**Bloch-Siegert shift of a driven spin qubit: limits and scaling**

**1. Model and meaning of resonance**

A hole spin in a silicon FinFET is modelled as a two-level system with a linear, purely transverse drive:

H/ħ = (ω₀/2) σz + W cos(ωt) σx, with ω₀, ω, W > 0.

All three parameters are angular frequencies. The drive is the sum of two counter-rotating fields, each with coupling W/2. Keeping the co-rotating one gives resonance at ω = ω₀ and Rabi angular frequency W.

To include both fields, use the periodic (Floquet) states. Let s be the period average of ⟨σz⟩ in one of them. A spin starting in an eigenstate of σz keeps its projection on the periodic Bloch vector, while the perpendicular part precesses and averages out if the quasienergy gap is not a multiple of ω. Averaging over time and drive phase gives the flip probability

P = (1 − s²)/2.

Resonance means s = 0, where P reaches its upper bound 1/2. By the Hellmann-Feynman theorem, s = 2 ∂E/∂ω₀ at fixed ω and W, where ħE is the quasienergy. Below, ω_res is the resonance of highest frequency.

**Pause and predict.** On how many dimensionless numbers can ω_res/ω₀ depend?

One: x = W/ω₀. So ω_res = ω₀ f(x). Reversing the sign of W amounts to shifting time by half a period, so f is even. A weak-drive power series therefore starts as 1 + c₂x² + c₄x⁴.

**2. Weak drive: W ≪ ω₀**

Expand a periodic state in harmonics e^(inωt), with spin up for even n and spin down for odd n. This gives a chain with

- site energies nω + (−1)ⁿ ω₀/2,
- nearest-neighbour coupling b = W/2.

Sites 0 and 1 are degenerate at ω = ω₀. Their outer neighbours, −1 and 2, carry the counter-rotating coupling.

**Pause and predict.** Which way do the outer neighbours push the two levels?

Site −1 lies 2ω₀ below site 0 and pushes it up by b²/(2ω₀). Site 2 lies 2ω₀ above site 1 and pushes it down by the same amount. To restore degeneracy, ω must rise by twice this amount:

**ω_res − ω₀ ≈ b²/ω₀ = W²/(4ω₀).**

For the next term, write E = ω/2 + ε and eliminate the outer sites. With D = (3ω + ω₀)/2 and D₂ = (5ω − ω₀)/2, the secular equation is X² − Y² = b², where, to the order needed,

X = ε(1 + b²/D²),
Y = (ω − ω₀)/2 − b²/D − b⁴/(D²D₂) − b²ε²/D³.

Resonance requires ∂ε/∂ω₀ = 0, hence X ∂X/∂ω₀ = Y ∂Y/∂ω₀ at fixed ε. To leading order:

- ε² = b² and D = D₂ = 2ω₀,
- ∂X/∂ω₀ = −εb²/D³ and ∂Y/∂ω₀ = −1/2,
- therefore Y = 2b⁴/D³ = b⁴/(4ω₀³).

In the term b²/D, the first-order shift must be kept: D = 2ω₀ + 3b²/(2ω₀). The three subtracted terms in Y then sum to b²/(2ω₀) − b⁴/(8ω₀³). Solving for ω gives

**ω_res = ω₀ + W²/(4ω₀) + W⁴/(64ω₀³) + O(W⁶/ω₀⁵).**

The same equation gives the Rabi angular frequency at resonance, 2ε = W[1 − W²/(16ω₀²)] through this order. Thus W is the resonant Rabi angular frequency to leading order.

**3. Strong drive: W ≫ ω₀**

**Pause and predict.** If ω₀ tends to zero at fixed W, can W²/(4ω₀) continue to describe the shift?

It would diverge. Dimensional analysis instead allows ω_res to approach a constant times W. To find that constant, move into the frame generated by the drive. The remaining Hamiltonian is

H′/ħ = (ω₀/2)(C σz + S σy),

where C = cos(z sin τ), S = sin(z sin τ), z = 2W/ω and τ = ωt.

Set r = ω₀/ω. The Bloch vector m obeys

dm/dτ = r (S m_z − C m_y, C m_x, −S m_x).

After half a period S changes sign and C does not. The periodic solution correspondingly reverses m_x and m_y, so its zeroth-order part lies along z; choose +z. Let G be the zero-mean antiderivative of S. Then, to second order,

- m_x = rG,
- m_z = 1 − r²G²/2,
- dm_y/dτ = r²CG.

The laboratory value of ⟨σz⟩ is C m_z + S m_y. Integration by parts turns the average of S m_y into −r²⟨CG²⟩, where ⟨ ⟩ denotes a period average. Since ⟨C⟩ = J₀(z), resonance requires

J₀(z) = (3/2) r² K, with K = ⟨CG²⟩.

As r → 0, the highest-frequency solution is the first positive zero of J₀, z = j = 2.405. Expanding about it with J₀′ = −J₁ gives

**ω_res = (2W/j)[1 + κ(ω₀/W)² + …], κ = 3jK/[8J₁(j)],**

with K evaluated at z = j. Numerically, 2/j = 0.832 and κ = 0.525.

**4. Crossovers**

**Pause and predict.** Where do the two leading laws, ω_res = ω₀ and ω_res = 2W/j, meet?

They meet at W = jω₀/2, or x = 1.20. This intersection defines the crossover scale between the regimes.

How do the weak-drive and strong-drive expansions meet between the two limits? The plot shows both for ω_res/ω₀ against W/ω₀, the only free parameter, together with the two leading laws. At the crossover the leading laws form a corner, while the two corrected curves lie close together and clearly above it.

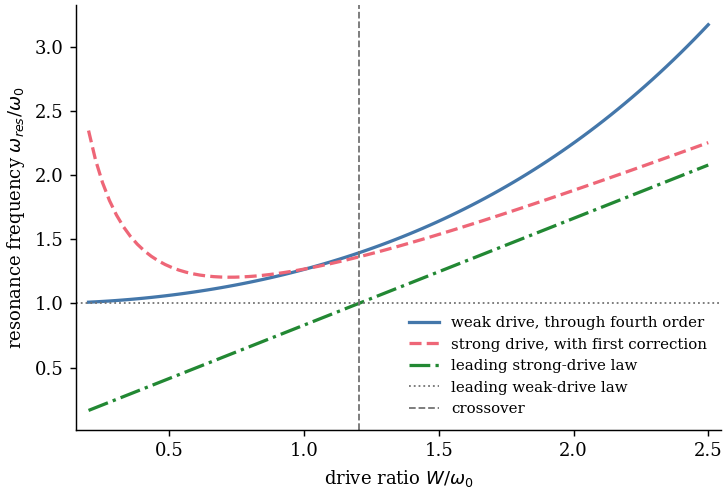

Changing one parameter at a time gives:

- **Small W, fixed ω₀:** the shift is W²/(4ω₀), with relative correction W²/(16ω₀²). Doubling W multiplies the leading shift by 4.
- **Large W, fixed ω₀:** the resonance grows linearly as 2W/j, with relative correction κ(ω₀/W)².
- **Large ω₀, fixed W:** the shift falls as 1/ω₀.
- **Small ω₀, fixed W:** the shift tends to 2W/j, with first correction −ω₀.

A second crossover depends on the required frequency accuracy. If the tolerance is Γ, the weak-drive shift equals it at W = 2√(ω₀Γ).

**5. Numbers for the FinFET hole**

Take ω₀/2π = 5 GHz and W/2π = 150 MHz. Dividing every angular frequency by 2π leaves the formulas unchanged in form. Assume a frequency tolerance Γ/2π = 0.1 MHz.

**Pause and predict.** Does the shift exceed this tolerance?

- Drive ratio W/ω₀: 0.0300
- Leading shift: 1.125 MHz upward
- Fourth-order addition: 63.3 Hz
- Rabi frequency at which the leading shift equals the tolerance: 44.7 MHz
- Regime crossover at fixed qubit frequency: W/2π = 6.01 GHz
- Regime crossover at fixed W: ω₀/2π = 125 MHz

Yes: the chosen Rabi frequency lies above the tolerance crossover. It lies below the regime crossover, so the weak-drive expansion is the relevant one.

If the drive stays at ω₀, the slow rotation axis is tilted out of the transverse plane. In the two-site equation |Y|/b = W/(4ω₀), so the tilt is 0.00750 rad to leading order. Raising the drive frequency by W²/(4ω₀) removes this leading tilt.

**6. Check your scaling**

Halve both W and ω₀. What happens to the shift?

The ratio x is unchanged, so the shift halves, in every regime. If W alone is halved, the leading weak-drive shift becomes one quarter as large: 0.281 MHz for this model.